Many would claim: "If a ring hides an insulated object in steady heat flow, and stores as much heat as all the film that ring and object replace, the film outside will warm as though nothing were there."

Follow one circle of platinum film, 25 µm from the centre, through a heat-conduction calculation. An idealised ring spans 10 to 20 µm, with the steady cloak's conductivity $\kappa'$. A uniform heat capacity of $1.33\,C_0$ per volume, where $C_0$ is the film's own, gives it the right total. At $t=0$ the film's rim, at 40 µm, is made 10 K hotter on average.

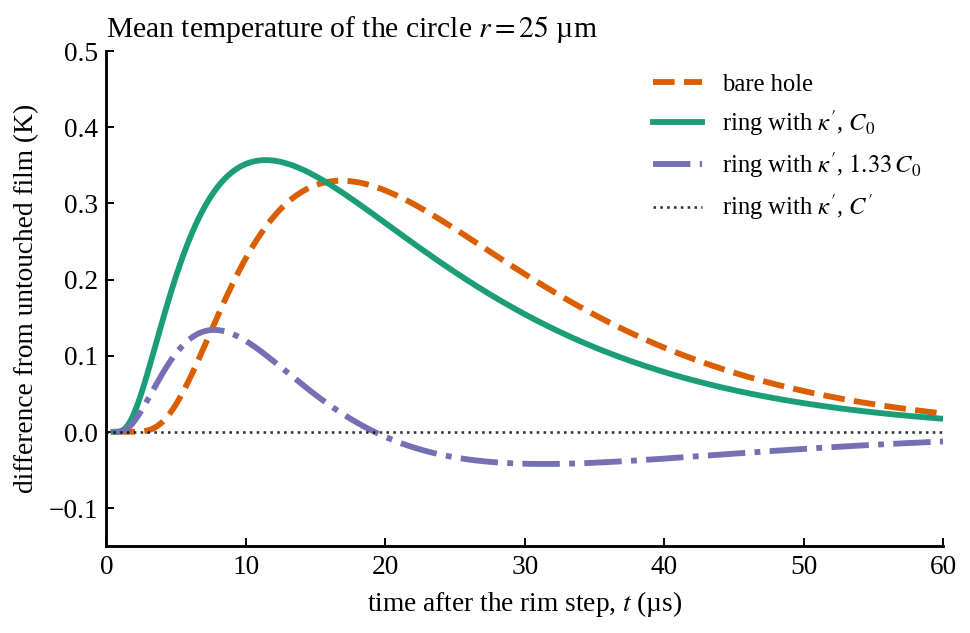

On the dash-dotted curve, the circle runs too warm, then too cold. The exact cloak (dotted) needs a capacity $C'$ that climbs from zero at the inner wall to $2C_0$ at the outer edge. The uniform ring stores too little where heat enters first, and too much deeper in, where it goes on drawing heat later.

The right total guarantees only that the warm and cold areas cancel over all time. Half the crossing time multiplied by the peak height puts the warm area at just over 1 K µs. The trough is only a third as deep, so repayment is slow: at 60 µs the circle is still too cold.